**Stress and thickness loss from densification on a rigid wafer**

**Result to be derived**

A film bonded to a rigid wafer crystallises. Detached and free of stress, it would lose the small volume fraction q. Bonded, it acquires the in-plane stress σ and loses the thickness fraction δ:

σ = E q / [3(1 − ν)]

δ = q (1 + ν) / [3(1 − ν)]

E is Young's modulus and ν is Poisson's ratio of the crystallised film. Both results are of first order in q.

**1. Premises and conventions**

- Axes: x and y lie in the wafer plane, and z points out of it. The bonded interface is z = 0; the free surface of the amorphous film is z = h.
- Reference state: the amorphous film, bonded and free of stress. All displacements and total strains are measured from it.
- Temperature: initial and final states are compared at the same temperature, and q is defined at that temperature.
- Signs: extension and tensile stress are positive. The shrinkage q and the thickness loss δ are positive numbers.
- Wafer: rigid. The film neither slips nor detaches.
- Film: homogeneous, isotropic and linearly elastic after crystallisation, with E > 0 and −1 < ν < 1/2. There is no plastic flow, creep or cracking.
- Shrinkage: isotropic and uniform when the film is free of stress.
- Loads: no body force and no traction on the free surface.
- Section considered: laterally uniform, so displacements and stresses depend on z alone.
- Order: terms of order q² are dropped.

**2. Stress-free strain**

Let a cube of amorphous material with edge a crystallise without constraint. Its volume becomes a³(1 − q). Isotropic shrinkage multiplies each edge by the same factor

Λ = (1 − q)^(1/3) = 1 − q/3 − q²/9 − …

To first order, the stress-free strain is therefore

ε*_xx = ε*_yy = ε*_zz = −q/3, with zero shear components. (1)

The factor 1/3 arises because three equal linear strains add up to the volume strain −q.

The total strain ε is the sum of the stress-free strain and the elastic strain e:

ε_ij = ε*_ij + e_ij. (2)

Stress is produced by e, because a film with ε = ε* is free of stress by definition.

**3. Total in-plane strain**

Let u_x(z), u_y(z) and u_z(z) be the displacements. The rigid bonded wafer requires

u_x(0) = u_y(0) = u_z(0) = 0. (3)

Since no displacement depends on x or y,

ε_xx = ∂u_x/∂x = 0

ε_yy = ∂u_y/∂y = 0

ε_xy = ½(∂u_x/∂y + ∂u_y/∂x) = 0. (4)

Equations (1), (2) and (4) give the in-plane elastic strains:

e_xx = 0 − (−q/3) = q/3

e_yy = q/3

e_xy = 0. (5)

The film is thus stretched elastically relative to its new stress-free size, although its lateral dimensions have not changed.

**4. Stresses on planes parallel to the wafer**

Without body forces, equilibrium requires

∂σ_ix/∂x + ∂σ_iy/∂y + ∂σ_iz/∂z = 0, for i = x, y, z.

The first two terms vanish by lateral uniformity. Hence

dσ_iz/dz = 0,

and each σ_iz is constant through the thickness. The free surface fixes that constant at zero:

σ_xz = σ_yz = σ_zz = 0 throughout the film. (6)

In this laterally uniform section the interface therefore transmits no traction.

The shear form of Hooke's law, e_xz = (1 + ν)σ_xz/E, gives e_xz = 0. The stress-free shear is also zero, so ε_xz = 0. Because u_z does not depend on x,

ε_xz = ½ du_x/dz = 0.

With u_x(0) = 0 it follows that u_x = 0 at every z. The same argument gives u_y = 0. The remaining displacement is u_z(z).

**5. In-plane stress**

For normal components, Hooke's law of an isotropic solid reads

e_xx = [σ_xx − ν(σ_yy + σ_zz)]/E

e_yy = [σ_yy − ν(σ_xx + σ_zz)]/E

e_zz = [σ_zz − ν(σ_xx + σ_yy)]/E. (7)

Insert (5) and σ_zz = 0 into the first two lines:

σ_xx − νσ_yy = Eq/3

σ_yy − νσ_xx = Eq/3.

Subtract the second equation from the first:

(1 + ν)(σ_xx − σ_yy) = 0.

Since 1 + ν > 0, the two stresses are equal. Call their common value σ. Either equation becomes

(1 − ν)σ = Eq/3,

and therefore

σ = E q / [3(1 − ν)]. (8)

For q > 0 the right-hand side is positive: densification produces tension. The in-plane shear stress is zero because e_xy = 0.

The thickness h does not enter (8). The tensile force per unit width is, to first order,

N = σh,

which is proportional to thickness.

**6. Thickness loss**

The third line of (7), with σ_xx = σ_yy = σ and σ_zz = 0, gives

e_zz = −2νσ/E = −2νq / [3(1 − ν)]. (9)

Add the stress-free strain:

ε_zz = −q/3 − 2νq / [3(1 − ν)]

= −q[(1 − ν) + 2ν] / [3(1 − ν)]

= −q(1 + ν) / [3(1 − ν)]. (10)

Because ε_zz = du_z/dz is constant and u_z(0) = 0, the free surface moves by

u_z(h) = hε_zz.

The thickness after crystallisation is h′ = h + u_z(h). The fractional loss is

δ = (h − h′)/h = −ε_zz = q(1 + ν) / [3(1 − ν)]. (11)

Two contributions make up this loss. The first, q/3, is the thickness loss of a detached film. The second, 2νq/[3(1 − ν)], is the Poisson contraction caused by in-plane tension. For ν > 0 the bonded film loses more thickness than the detached one.

**7. Independent derivation from elastic energy**

The same thickness loss follows from minimum elastic energy. Let s be the unknown total strain along z. The elastic normal strains are

e_xx = e_yy = q/3 and e_zz = s + q/3.

Their sum is s + q. The elastic energy per unit volume of an isotropic solid is

U = ½L(s + q)² + G[2(q/3)² + (s + q/3)²], (12)

where inversion of (7) gives the Lamé constant L and the shear modulus G:

L = Eν / [(1 + ν)(1 − 2ν)]

G = E / [2(1 + ν)].

The free surface performs no work against an external load. Equilibrium at fixed lateral size therefore requires dU/ds = 0:

L(s + q) + 2G(s + q/3) = 0.

Solve for s:

s = −q(L + 2G/3)/(L + 2G). (13)

Evaluate the two combinations of moduli:

L + 2G/3 = E[3ν + (1 − 2ν)] / [3(1 + ν)(1 − 2ν)] = E / [3(1 − 2ν)]

L + 2G = E[ν + (1 − 2ν)] / [(1 + ν)(1 − 2ν)] = E(1 − ν) / [(1 + ν)(1 − 2ν)].

Their ratio is (1 + ν)/[3(1 − ν)], so (13) reproduces (10). The second derivative d²U/ds² = L + 2G is positive for E > 0 and −1 < ν < 1/2. The stationary point is therefore a minimum.

At this minimum σ_zz = 0. The stored energy density is half the sum of stress times elastic strain:

U = ½(σq/3 + σq/3) = σq/3 = E q² / [9(1 − ν)]. (14)

The stored energy per unit wafer area is Uh to leading order.

**8. Volume and density of the bonded film**

The wafer fixes the film area, so the fractional volume loss of the bonded film equals its fractional thickness loss δ. The difference from the stress-free loss is

q − δ = 2q(1 − 2ν) / [3(1 − ν)]. (15)

This difference is the elastic dilatation e_xx + e_yy + e_zz. Equations (5) and (9) give the same expression:

2q/3 − 2νq/[3(1 − ν)] = 2q(1 − 2ν)/[3(1 − ν)].

For −1 < ν < 1/2 it is positive. Hence δ < q: tension keeps the bonded film less dense than the detached crystallised film.

Now add the premise that the film loses no mass. Let ρ_a be the amorphous density, ρ_c the stress-free crystallised density and ρ_f the density of the bonded crystallised film. Mass conservation gives

ρ_c = ρ_a/(1 − q)

ρ_f = ρ_a/(1 − δ).

The first relation supplies q from two stress-free densities:

q = 1 − ρ_a/ρ_c. (16)

Inserting ρ_f in place of ρ_c would return δ instead of q.

**9. Stress from a thickness change**

Invert (11):

q = 3δ(1 − ν)/(1 + ν). (17)

Insert this into (8):

σ = Eδ/(1 + ν). (18)

Under the stated premises, the thickness loss and the two elastic constants thus determine the stress without a separate value of q. Equating δ with q and then using (8) would give Eδ/[3(1 − ν)]. The ratio of that value to (18) is (1 + ν)/[3(1 − ν)], which is below 1 for −1 < ν < 1/2. The substitution underestimates the stress.

**10. A partly crystallised film**

Let a continuous sublayer of thickness fh crystallise, with 0 ≤ f ≤ 1, while the rest stays amorphous and does not shrink. Both parts keep the lateral size of the wafer. Equations (4) and (6) hold in each part.

- In the crystallised sublayer, the stress is σ from (8) and the fractional thickness loss is δ from (11).
- In the amorphous part, the stress-free strain and the in-plane total strain are zero. With σ_zz = 0, its stress and thickness change are zero.

Adding the sublayers gives

total fractional thickness loss = fδ

force per unit width = fσh. (19)

The stress inside the crystallised sublayer is independent of f; the force and the thickness loss are proportional to f.

**11. Numerical illustration: amorphous to monoclinic HfO₂**

Take a model HfO₂ film, amorphous before the anneal and fully monoclinic after it. Its polycrystalline final state is represented by the isotropic continuum of Section 1. The initial thickness is h = 10 nm.

Assumed model parameters:

- Young's modulus: E = 200 GPa
- Poisson's ratio: ν = 0.25
- stress-free volume shrinkage: q = 0.03

Stress from (8):

σ = (200 GPa × 0.03) / [3(1 − 0.25)] = 2.67 GPa, tensile.

Fractional thickness loss from (11):

δ = 0.03 × (1 + 0.25) / [3(1 − 0.25)] = 0.0167.

This is 1.67 percent of the initial thickness. The absolute loss is

hδ = 0.167 nm,

and the final thickness is

h′ = h(1 − δ) = 9.833 nm.

The two parts of δ are 0.0100 from stress-free shrinkage and 0.00667 from Poisson contraction. Their sum agrees with (11).

The thickness loss of the bonded film rises from the detached value q/3 at ν = 0 towards the full volume shrinkage q as ν approaches 1/2. The curve shows δ from (11) against Poisson's ratio at fixed q = 0.03. The horizontal lines mark q/3 and q, and the vertical line marks the model value ν = 0.25.

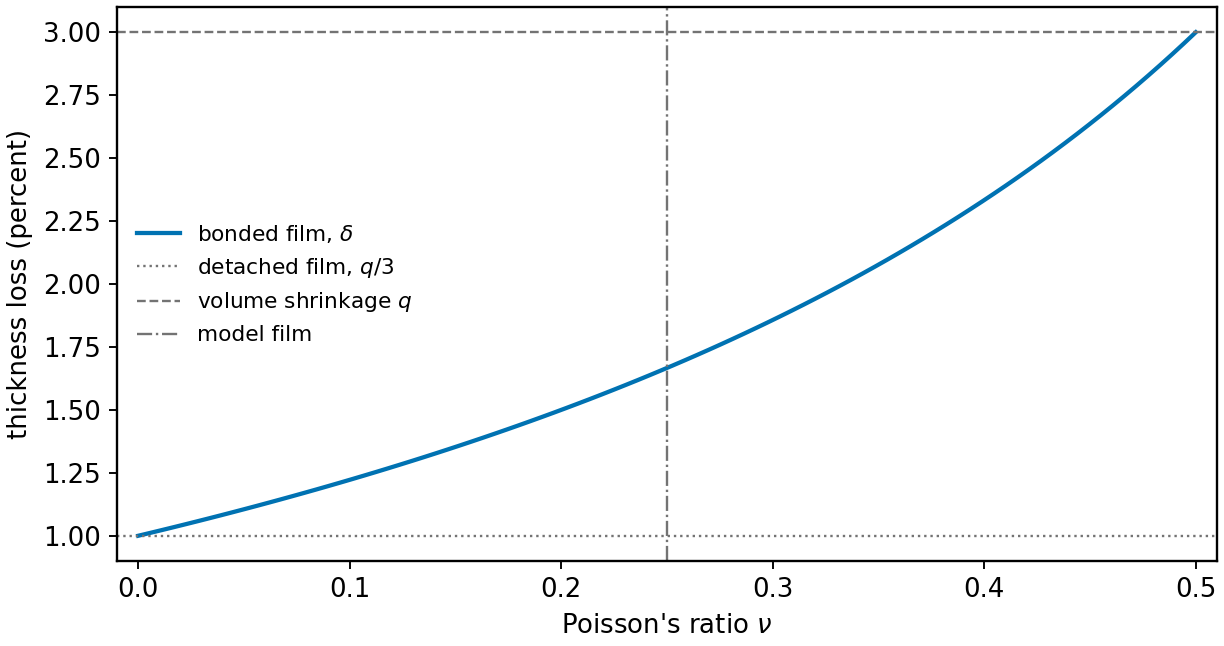

The force per unit width is σh = 26.7 N/m. The stored elastic energy per unit area, from (14), is 0.267 J/m².

In the expansion of Λ, the second-order term divided by the first-order term is q/3 = 0.0100. This ratio measures the first correction to the stress-free linear strain used here.

All these outputs belong to the model film, since they rest on the assumed E, ν and q. For it, densification on the rigid wafer gives a tensile stress of 2.67 GPa and a thickness loss of 1.67 percent.